# Where two scattering rates cross, and what it costs Matthiessen's rule

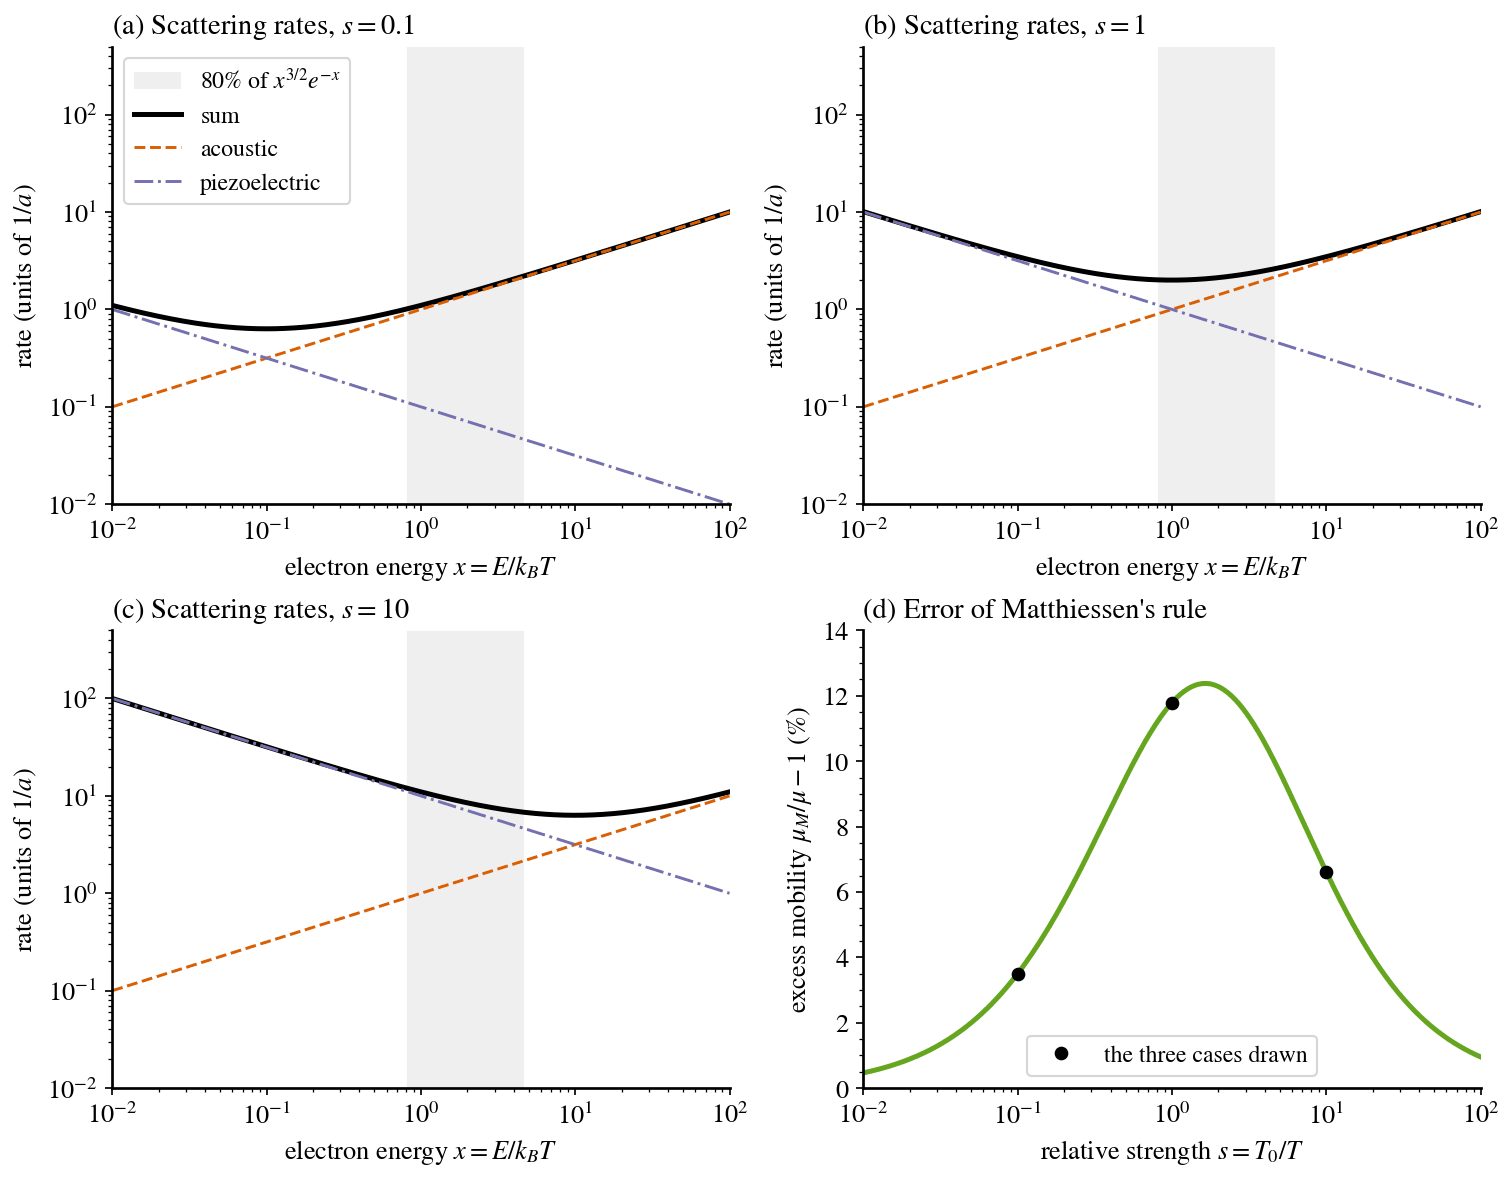

**Figure 1.** Calculated electron scattering by acoustic phonons in a piezoelectric crystal. **(a–c)** Momentum relaxation rates against energy $E$ at temperature $T$, from the deformation potential ("acoustic") and the piezoelectric field. The unit $1/a$ is the acoustic rate at $E=k_BT$; $s$ is the piezoelectric rate there, in the same unit. Grey marks the central 80% of the weight with which relaxation times enter the mobility. **(d)** Excess of Matthiessen's mobility $\mu_M$, found by adding reciprocal mobilities, over $\mu$, found by adding rates at each energy. The model assumes a nondegenerate gas in one parabolic band, elastic collisions and no screening.

The acoustic rate rises as $x^{1/2}$ and the piezoelectric rate falls as $s\,x^{-1/2}$, so the two lines in Fig. 1a–c cross at $x=s$. Since $s=T_0/T$, with $T_0$ set by the material, the crossing lies at $E=k_BT_0$ at every temperature. Cooling leaves this energy where it is and moves the thermal electrons down past it, towards the piezoelectric side.

Matthiessen's rule suffers most when the crossing falls among the electrons that carry the current. Slow electrons live long under acoustic scattering alone, fast ones under piezoelectric scattering alone. Each separate mobility benefits from its own long-lived group, but with both mechanisms present neither group is spared. The rule therefore overestimates the mobility. Only in panel (b) does the crossing lie inside the grey band, and its dot is the highest of the three in panel (d).

The outer dots differ in height, although their $s$ values lie equally far from 1 on the logarithmic axis. The rates at the band edge nearest each crossing show why. In (a), at the left edge, the weaker rate is about one-eighth of the stronger; in (c), at the right edge, it is nearly half. The second mechanism thus still matters more in (c).

The same reading serves a new case. Rough parameters for a very pure III–V semiconductor with light electrons give $T_0\approx180$ K. At 50 K, $s=3.6$, and the crossing lies just inside the right edge of the band. Matthiessen's rule gives $5.4\times10^5$ cm²/Vs; the curve in (d) stands near 11%, so the combined mobility is $5.4\times10^5/1.11\approx4.9\times10^5$ cm²/Vs. This is a lattice limit, which impurities would lower. Cooled to 18 K, the same crystal becomes panel (c), and the right-hand dot in (d) supplies the new correction.